\section{Hydration strength needed for a repulsive force window}

\subsection*{Statement}

Two parallel plates, separated by a liquid film of thickness $D>0$, have the interaction energy per unit area
\begin{equation}
W(D)=W_0\,e^{-D/L}-\frac{A}{12\pi D^2},
\qquad W_0,\;L,\;A>0 .
\label{eq:W}
\end{equation}
The first term is the hydration repulsion with strength $W_0$ and decay length $L$. The second is the non-retarded van der Waals attraction with Hamaker constant $A$. A sphere of radius $R$ faces a flat surface across the same liquid, with closest separation $D$. In the Derjaguin approximation the sphere meets a repulsive force at some separation if and only if
\begin{equation}
W_0>W_c,\qquad W_c=\frac{A\,e^{2}}{48\pi L^{2}} .
\label{eq:Wc}
\end{equation}
At $W_0=W_c$ the force vanishes at $D=2L$ and is attractive at every other separation. For $W_0>W_c$ the force is repulsive on one interval $D_-<D<D_+$, which contains $2L$ and widens as $W_0$ grows. The threshold does not depend on $R$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Energies are zero at infinite separation. A positive force or pressure is repulsive.
\item Equation~(\ref{eq:W}) is the complete plate interaction. It has no separate double-layer term, and $A$ and $L$ are independent of $D$.
\item The surfaces are smooth and rigid, and $D\ll R$ and $L\ll R$. The force on the sphere is then taken as the sum of local plate pressures over a paraboloid that replaces the sphere near contact.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: from plates to sphere.}
The pressure between plates at separation $h$ is the negative derivative of the energy per area:
\begin{equation}
P(h)=-\frac{dW}{dh}=\frac{W_0}{L}\,e^{-h/L}-\frac{A}{6\pi h^{3}} .
\label{eq:P}
\end{equation}
At distance $r$ from the symmetry axis, the gap under the sphere is $D+R-\sqrt{R^2-r^2}$. To lowest order in $r/R$ this is the paraboloid
\begin{equation}
h(r)=D+\frac{r^{2}}{2R},\qquad r\,dr=R\,dh .
\end{equation}
Summing the pressure over rings of area $2\pi r\,dr$ gives
\begin{equation}
F(D)=\int_0^\infty P\bigl(h(r)\bigr)\,2\pi r\,dr
=2\pi R\int_D^\infty P(h)\,dh .
\end{equation}
Since $P=-dW/dh$ and $W(\infty)=0$, the last integral equals $W(D)$. Hence
\begin{equation}
F(D)=2\pi R\,W(D).
\label{eq:F}
\end{equation}
The sign of the sphere's force is therefore the sign of the plate energy, not that of the plate pressure.

\paragraph{Step 2: the condition at one separation.}
Let $x=D/L$. By (\ref{eq:F}) and (\ref{eq:W}), $F(D)>0$ is equivalent to
\begin{equation}
W_0>\frac{A}{12\pi L^{2}}\,\frac{e^{x}}{x^{2}} .
\label{eq:cond}
\end{equation}
This follows on multiplying $W(D)>0$ by the positive factor $e^{x}$. A repulsive separation exists if and only if (\ref{eq:cond}) holds for at least one $x>0$. Provided the function on the right has a minimum, this means that $W_0$ must exceed that minimum.

\paragraph{Step 3: the minimum.}
For any $n>0$ define $f_n(x)=e^{x}/x^{n}$ on $x>0$. Then
\begin{equation}
f_n'(x)=\frac{e^{x}}{x^{n+1}}\,(x-n).
\end{equation}
The derivative is negative for $x<n$ and positive for $x>n$. Thus $f_n$ has a unique global minimum,
\begin{equation}
\min_{x>0}f_n(x)=f_n(n)=\left(\frac{e}{n}\right)^{n}.
\label{eq:min}
\end{equation}
With $n=2$ the minimum lies at $x=2$, that is, at $D=2L$, and equals $e^2/4$. Inserting it in (\ref{eq:cond}) gives
\begin{equation}
W_0>\frac{A}{12\pi L^2}\,\frac{e^2}{4}=\frac{A\,e^2}{48\pi L^2}=W_c .
\end{equation}
This proves both directions of (\ref{eq:Wc}). If $W_0=W_c$, equality in (\ref{eq:cond}) occurs at $x=2$ alone, because the minimum is unique; the force is zero there and negative elsewhere.

\paragraph{Step 4: the window above threshold.}
The edges of the window satisfy $W(D)=0$. Written with $W_c$, this condition is
\begin{equation}
x^{2}e^{-x}=4e^{-2}\,\frac{W_c}{W_0}.
\label{eq:edges}
\end{equation}
The left side is $1/f_2(x)$. It rises from zero to $4e^{-2}$ at $x=2$ and then falls back towards zero. For $W_0>W_c$ the right side lies between zero and this maximum, so there are exactly two roots, $x_-<2<x_+$. The force is repulsive between $D_-=x_-L$ and $D_+=x_+L$, and attractive outside. Increasing $W_0$ lowers the right side of (\ref{eq:edges}), which moves $x_-$ down and $x_+$ up. As $W_0$ falls to $W_c$, both roots tend to 2. The window therefore opens at $D=2L$. $\square$

\subsection*{Consequences: size of the force and of the barrier}

\paragraph{Force.}
Since $A/(48\pi L^2)=e^{-2}W_c$, the force at the opening point is
\begin{equation}
F(2L)=2\pi R\,e^{-2}\,(W_0-W_c).
\label{eq:F2L}
\end{equation}
The largest repulsion lies elsewhere once the window is open. A stationary point of $F$ requires $P=0$, which by (\ref{eq:P}) reads
\begin{equation}
x^3e^{-x}=8e^{-2}\,\frac{W_c}{W_0}.
\label{eq:peak}
\end{equation}
The left side is $1/f_3(x)$, with its maximum at $x=3$. For $W_0>W_c$ its value at $x=2$, namely $8e^{-2}$, exceeds the right side. The smaller root $x_m$ therefore satisfies $x_m<2$. The pressure is negative below $x_m$, positive between the two roots and negative above the larger one. Hence $W$ first rises to a maximum at $x_m$, then falls, and finally rises towards zero from below. The maximum at $x_m$ is the largest value of $W$, because $W$ is positive somewhere. At this point $P=0$ gives $A/(12\pi L^2x_m^2)=\tfrac12W_0x_me^{-x_m}$, so that
\begin{equation}
F_{\max}=2\pi R\,W_0\,e^{-x_m}\left(1-\frac{x_m}{2}\right).
\label{eq:Fmax}
\end{equation}

\paragraph{Energy.}
The interaction energy of the sphere is the work of the force from $D$ to infinity:
\begin{equation}
U(D)=\int_D^\infty F(h)\,dh
=2\pi R\left[W_0L\,e^{-D/L}-\frac{A}{12\pi D}\right].
\label{eq:U}
\end{equation}
Because $F=-dU/dD$, the sign pattern of Step 4 makes $D_-$ a maximum of $U$ and $D_+$ a minimum. At either edge $A/(12\pi L^2)=W_0x^2e^{-x}$, and (\ref{eq:U}) becomes $U=2\pi RL\,W_0(1-x)e^{-x}$. The work needed to push the sphere inward across the window is
\begin{equation}
\Delta U=2\pi RL\,W_0\left[(1-x_-)e^{-x_-}+(x_+-1)e^{-x_+}\right].
\label{eq:dU}
\end{equation}

\paragraph{Three different thresholds.}
The minimum (\ref{eq:min}) also settles when the plate pressure and the sphere energy become positive somewhere. From (\ref{eq:P}), $P>0$ requires $W_0>A f_3(x)/(6\pi L^2)$. From (\ref{eq:U}), $U>0$ requires $W_0>A f_1(x)/(12\pi L^2)$. The minima at $n=3$ and $n=1$ give
\begin{align}
\text{plate pressure:}\quad & W_0>\frac{A e^3}{162\pi L^2}=\frac{8e}{27}\,W_c, && \text{opening at } D=3L,\\
\text{sphere force:}\quad & W_0>W_c, && \text{opening at } D=2L,\\
\text{sphere energy:}\quad & W_0>\frac{A e}{12\pi L^2}=\frac{4}{e}\,W_c, && \text{opening at } D=L .
\end{align}
Since $e<27/8$ and $e<4$, the thresholds increase in the order listed. Between the first and the second, plates repel over a range of separations while the sphere is attracted at every separation. Between the second and the third, the sphere meets a repulsive force, but its energy stays below the value at infinity.

\subsection*{Numerical illustration}

An alumina sphere of radius $R=$ 50 nm approaches a silica film in aqueous KCl of concentration 500 mol/m$^3$ at 300 K. The hydration decay length is $L=$ 0.5 nm. The Hamaker constant for alumina and silica across the solution is assumed to be $A=$ 2 × 10⁻²⁰ J, and the hydration strength is assumed to be $W_0=$ 8 mJ/m$^2$. The concentration identifies the liquid and does not enter the formulas separately. The results below belong to this model.

Equation (\ref{eq:Wc}) gives the required strength
\begin{equation}
W_c=\frac{A e^2}{48\pi L^2}=\text{3.92 mJ/m}^2,
\end{equation}
and the opening point is $D=2L=$ 1 nm. The assumed strength is 2.04 times the threshold, so a repulsive window exists. This ratio also exceeds $4/e$, so the energy at the inner edge is positive.

Step 4 is illustrated by plotting the hydration strength at which the sphere's force vanishes against the separation $D$, with $A=$ 2 × 10⁻²⁰ J and $L=$ 0.5 nm held fixed; the force is repulsive above the curve and attractive below it. The curve touches the level $W_c$ only at its minimum, $D=2L$, whereas the assumed strength of 8 mJ/m$^2$ cuts it twice, at the edges $D_-$ and $D_+$ of the repulsive window. Raising this level moves the two edges apart.

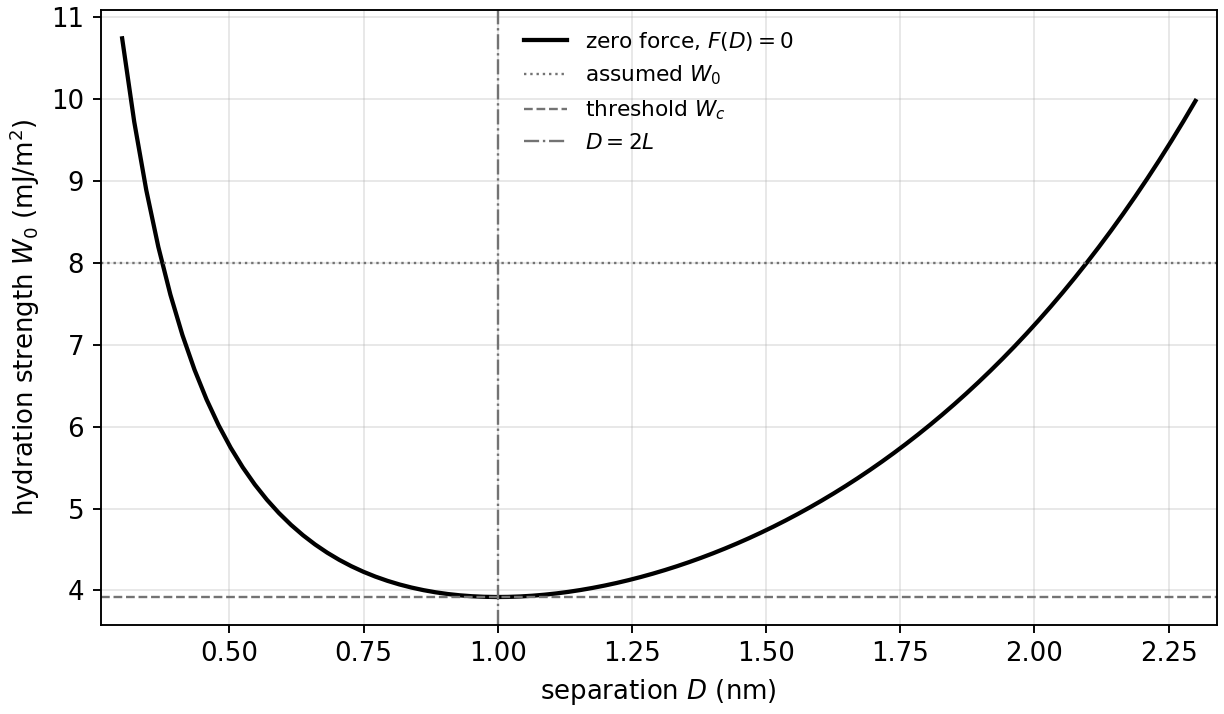

The two roots of (\ref{eq:edges}) are $x_-=$ 0.749 and $x_+=$ 4.19. The force is repulsive from
\begin{equation}
D_-=\text{0.374 nm}\quad\text{to}\quad D_+=\text{2.10 nm}.
\end{equation}
Both edges are less than a tenth of the radius. At $D=2L$, (\ref{eq:F2L}) gives a repulsion of 173 pN. Equation (\ref{eq:peak}) places the strongest repulsion at $D=$ 0.606 nm, where (\ref{eq:Fmax}) gives $F_{\max}=$ 294 pN. The work to cross the window inward, from (\ref{eq:dU}), is $\Delta U=$ 2.10 × 10⁻¹⁹ J, or 50.6 $k_BT$.